Polarisation-switchable Rashba splitting in a polar film

Student: You claim that reversing the polarisation of a ferroelectric film reverses the spins of its conduction electrons. There is no magnetic field anywhere. Why should the spins care?

Lecturer: Let me fix the premises, and then you can attack them. The film lies in the xy plane. Its polarisation P is the signed component along the normal z, so P = P ẑ as a vector. The unpolarised reference film has a fourfold axis along z, the mirrors x → −x and y → −y, and the mirror z → −z. Polarising it along z removes the last mirror and keeps the others. There is no magnetic order and no applied magnetic field, so time reversal holds. The carriers occupy one orbital band near k = 0, with k = (k_x, k_y), and each orbital state comes with two spin states. The orbital is p_z-like.

Student: And σ is the spin?

Lecturer: σ is the vector of Pauli matrices acting on the two states, and it transforms as the spin does. Each symmetry operation I use maps p_z to itself or to minus itself, and that sign cancels in any matrix element between two p_z states.

Student: Then write the Hamiltonian.

Lecturer: I expand it to second order in k. Time reversal sends k → −k and σ → −σ. It therefore forbids σ_j alone, k_i alone and k_i k_j σ_l. Apart from a constant, we are left with k_i k_j without spin, and k_i σ_j.

For the first kind, the mirror x → −x removes k_x k_y, and the fourfold axis gives k_x² and k_y² the same coefficient. I call that part ħ²k²/(2m), with m > 0.

Student: The second kind still has six products.

Lecturer: The mirrors thin them out. Spin is an axial vector, so the mirror x → −x leaves σ_x alone and reverses σ_y and σ_z, while it reverses k_x and leaves k_y alone. The survivors are k_x σ_y, k_x σ_z and k_y σ_x. The mirror y → −y reverses k_y, σ_x and σ_z. It removes k_x σ_z and keeps the other two.

Now rotate by a quarter turn: k_x → k_y, k_y → −k_x, and likewise for σ. Then k_x σ_y → −k_y σ_x, and k_y σ_x → −k_x σ_y. The invariant combination is k_x σ_y − k_y σ_x. Measuring energy from the crossing at k = 0, we have

H = ħ²k²/(2m) + α (k_x σ_y − k_y σ_x).

Student: So far α is just a number. Where is the polarisation?

Lecturer: In the mirror we lost. The operation z → −z turns the film with polarisation P into the film with −P. It leaves k_x and k_y alone and reverses σ_x and σ_y. The Hamiltonian of the second film must be the mirror image of the first, so

α(−P) = −α(P).

For a smooth dependence on P, the leading term is α = λP. And since P·(k × σ) = P (k_x σ_y − k_y σ_x), the spin term is λ P·(k × σ).

Student: I object. Turn the film upside down and P is reversed too, yet the film is the same object. How can that change anything physical?

Lecturer: It doesn't change the energies. It changes which spin belongs to a given k in the laboratory frame. Take half a turn about x: k_x stays, σ_y is reversed, and P is reversed. The product P k_x σ_y is unchanged, as it must be. But if you hold k_x fixed and ask for the low-energy sign of σ_y, the answer changes with P.

Student: Then show me the states, not just the symmetry.

Lecturer: Write k = k (cos φ, sin φ) and define the unit tangent t = (−sin φ, cos φ), which points anticlockwise when seen from +z. Then

k_x σ_y − k_y σ_x = k (t·σ).

Because t is a unit vector, (t·σ)² = 1, and t·σ has zero trace. Its eigenvalues are s = +1 and s = −1. Hence

E_s(k) = ħ²k²/(2m) + s α k, with ⟨σ⟩ = s t.

I call s the helicity: it is the sign of the z component of k × ⟨σ⟩.

Student: A spin splitting without a magnetic field. Doesn't time reversal demand pairs?

Lecturer: It does, and the pairs are there. Time reversal takes k to −k and ⟨σ⟩ to −⟨σ⟩. The tangent at −k is −t, so the reversed state has the same s. Its energy is E_s(k) again. The partners sit at opposite k, and at k = 0 the two branches meet.

Student: Fine. Which branch is lower?

Lecturer: The one with sα < 0. For α > 0 that is s = −1, with spins running clockwise; for α < 0 it is s = +1, with spins running anticlockwise. In both cases

E_lower = ħ²k²/(2m) − |α| k.

Setting the derivative to zero gives ħ²k/m = |α|, so the minimum lies on a circle of radius

k₀ = m|α|/ħ².

The second derivative ħ²/m is positive, so it is a minimum. Inserting k₀ gives E_lower(k₀) = mα²/(2ħ²) − mα²/ħ² = −E_R, with

E_R = mα²/(2ħ²) = |α| k₀/2.

Student: So if I measured energies alone, I couldn't tell P from −P?

Lecturer: Not in this Hamiltonian. k₀ and E_R contain |α| and α², while the helicity of the lower branch contains the sign of α. Here is one more energy-independent quantity. At an energy E > 0 above the crossing, the two branches have radii

k_outer = √(k₀² + 2mE/ħ²) + k₀,
k_inner = √(k₀² + 2mE/ħ²) − k₀,

so their difference is 2k₀ whatever E is. Reversing P leaves both circles in place and reverses the spins on each.

Student: You assumed a perfect mirror in the reference film. Put the film on a substrate, with vacuum above. The mirror is gone before any polarisation appears.

Lecturer: Then the argument for an odd α(P) fails, and the expansion starts with a constant: α = α_s + λP. Reversal changes α by 2λP in magnitude. The helicity switches if |λP| > |α_s|, because then the two values α_s + λP and α_s − λP have opposite signs. If |λP| < |α_s|, the splitting changes size and the helicity stays. From here on I keep the symmetric reference, so α_s = 0.

Student: Symmetry allows λ, but it might be zero for all you have shown. Give me a mechanism.

Lecturer: Take a model of one atomic layer: a square net of spacing d, with p_x, p_y and p_z orbitals on each site. The p_z band has energy ε_z(k), and the p_x and p_y states lie at ε_z(k) + Δ, with Δ > 0. Two couplings connect them. The first is spin–orbit coupling on each atom, ξ L·S, with L and S in units of ħ. Since S = σ/2, this is (ξ/2) L·σ.

Student: And the second needs the polarisation, I suppose.

Lecturer: Yes. It is the hopping between p_z on one site and p_x on its neighbour along x. The mirror z → −z reverses p_z and leaves p_x alone, so this hopping vanishes in the reference film. In the polar film I call it γ, and the same mirror gives γ(−P) = −γ(P). To leading order γ = gP.

Student: What about the neighbour on the other side?

Lecturer: Half a turn about z exchanges the two neighbours, keeps p_z and reverses p_x. So the amplitude is γ for the neighbour at +d and −γ for the one at −d. In Bloch states with phase factors exp(ik·R), the matrix element is

γ exp(ik_x d) − γ exp(−ik_x d) = 2iγ sin(k_x d).

By the fourfold axis, p_z and p_y are coupled by 2iγ sin(k_y d). The remaining nearest-neighbour hoppings between different orbitals vanish by the mirrors x → −x and y → −y.

Student: I want the spin–orbit elements too. A sign error there would reverse your helicity.

Lecturer: In the real p basis, ⟨p_j|L_i|p_l⟩ = −i ε_ijl, where ε_ijl is the antisymmetric symbol with ε_xyz = 1. This gives ⟨p_z|L_y|p_x⟩ = −i and ⟨p_z|L_x|p_y⟩ = +i. Write S_x = sin(k_x d) and S_y = sin(k_y d) for the two sines. The full couplings are

V_zx = i [2γ S_x − (ξ/2) σ_y],
V_zy = i [2γ S_y + (ξ/2) σ_x].

Student: Now you will say "perturbation theory" and jump to the answer.

Lecturer: No, we eliminate the upper states. Let c be the p_z amplitudes and b the p_x and p_y amplitudes, each with two spin components. Let V be the row (V_zx, V_zy), and let W be the spin–orbit coupling between p_x and p_y. Then

(E − ε_z) c = V b,
(E − ε_z − Δ − W) b = V† c.

The premise is that |γ| and |ξ| are small compared with Δ. W is of order ξ, and E − ε_z is of second order in the couplings. At leading order the bracket in the second line is −Δ, so b = −V†c/Δ. Inserting this in the first line gives

H_eff = ε_z − V V†/Δ.

Student: And V V† is a sum of two squares?

Lecturer: It is, because the prefactors i and −i multiply to one and the brackets are Hermitian. With σ_x² = σ_y² = 1,

[2γ S_x − (ξ/2) σ_y]² = 4γ² S_x² + ξ²/4 − 2γξ S_x σ_y,
[2γ S_y + (ξ/2) σ_x]² = 4γ² S_y² + ξ²/4 + 2γξ S_y σ_x.

Add them and divide by −Δ:

H_eff = ε_z − ξ²/(2Δ) − (4γ²/Δ)(S_x² + S_y²) + (2γξ/Δ)(S_x σ_y − S_y σ_x).

Student: Four terms. I asked for one.

Lecturer: The second is a constant shift. For small kd the third becomes −4γ²d²k²/Δ. It joins the k² part of ε_z, and m is the mass after that is included. It depends on γ², so it is the same for P and −P. In the fourth, S_x → k_x d and S_y → k_y d, which is the form symmetry demanded, with

α = 2γξd/Δ.

With γ = gP this is α = λP, where λ = 2gξd/Δ.

Student: So without spin–orbit coupling there is no splitting, and without polarisation there is none either.

Lecturer: Both follow from the product γξ. Spin–orbit coupling takes the electron from p_z to p_x with a spin operator attached, and polar hopping brings it back with a factor odd in k. The reverse order contributes equally, which is where part of the factor 2 comes from; the rest comes from the two neighbours and from S = σ/2.

Student: But p_x and p_y bands needn't follow ε_z(k). You simply declared a constant Δ.

Lecturer: Suppose their separation varies. By time reversal and half a turn about z it is even in k, so it has the form Δ + O(k²). Then k divided by the separation is k/Δ + O(k³), and the linear coefficient α is unchanged. The spin-independent k² terms again go into m.

Student: Then put in numbers. You promised a tin telluride film.

Lecturer: A model of one. I take a (001) layer with the bulk rock-salt spacing and polarisation along its normal. The compiled room-temperature lattice constant of SnTe is a = 6.316 Å (listed by Maiti, 2022). In a rock-salt (001) plane, atoms of one species sit at the corners and centres of squares of side a. Their nearest-neighbour net is square, with

d = a/√2 = 4.47 Å.

That makes the coefficient α = √2 γξa/Δ.

Student: And the energies? You can't read those off a lattice constant.

Lecturer: They are assumed parameters of the model: γ = 0.1 eV at an assumed polarisation P = 0.1 C/m², ξ = 0.3 eV, Δ = 2 eV and m = 0.2 electron masses. The results belong to this model, not to a measured SnTe film. They are

α = 2γξd/Δ = 0.134 eV Å,
λ = α/P = 1.34 eV Å m²/C,
k₀ = mα/ħ² = 0.0352 nm⁻¹,
E_R = mα²/(2ħ²) = 0.236 meV.

The two constant-energy circles above the crossing differ in radius by 2k₀ = 0.0703 nm⁻¹.

For the same spin, along +y, reversing P moves the energy minimum from k_x = −k₀ to k_x = +k₀ and leaves it at the same energy, −E_R. The curves show the energy of this spin state against k_x at k_y = 0, with γ = 0.1 eV for +P and γ = −0.1 eV for −P; ξ, Δ, d and m keep the values above.

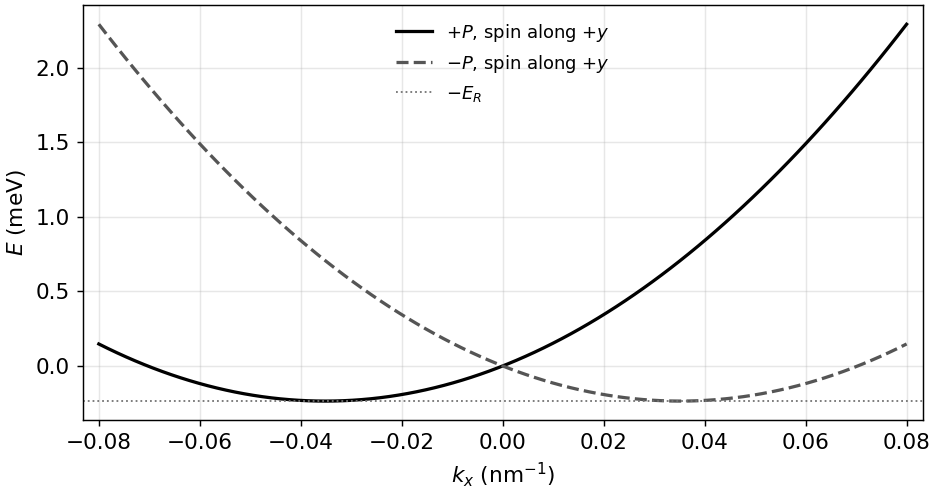

Student: You dropped W and everything beyond second order. Why should I trust α for these values?

Lecturer: Then we diagonalise the whole six-by-six matrix of the layer, with ε_z(k) subtracted. Take k along +x with k = 0.2 nm⁻¹. The formula 2αk gives a splitting of 5.36 meV. The lowest two eigenvalues of the full matrix differ by 5.64 meV. For these parameters the two agree to within a tenth.

Student: And the switch? Eigenvalues don't show me a spin.

Lecturer: Compute ⟨σ_y⟩ in the lowest state of the full matrix at the same k. For +P it is −0.987; for −P, which means γ → −γ, it is 0.987. At +x the tangent t points along +y, so the lower branch has s = −1 for +P and s = +1 for −P, as derived.

Student: So the energies stay, the spin at each k turns over, and the sign of P decides which way it points.

Lecturer: Yes, under the premises we used: time reversal, a reference film with the mirror z → −z, small k, α linear in P, and couplings small compared with Δ. Then

H = ħ²k²/(2m) + λ P·(k × σ), α = λP = 2γξd/Δ,

and P → −P reverses the helicity while k₀ and E_R keep their values.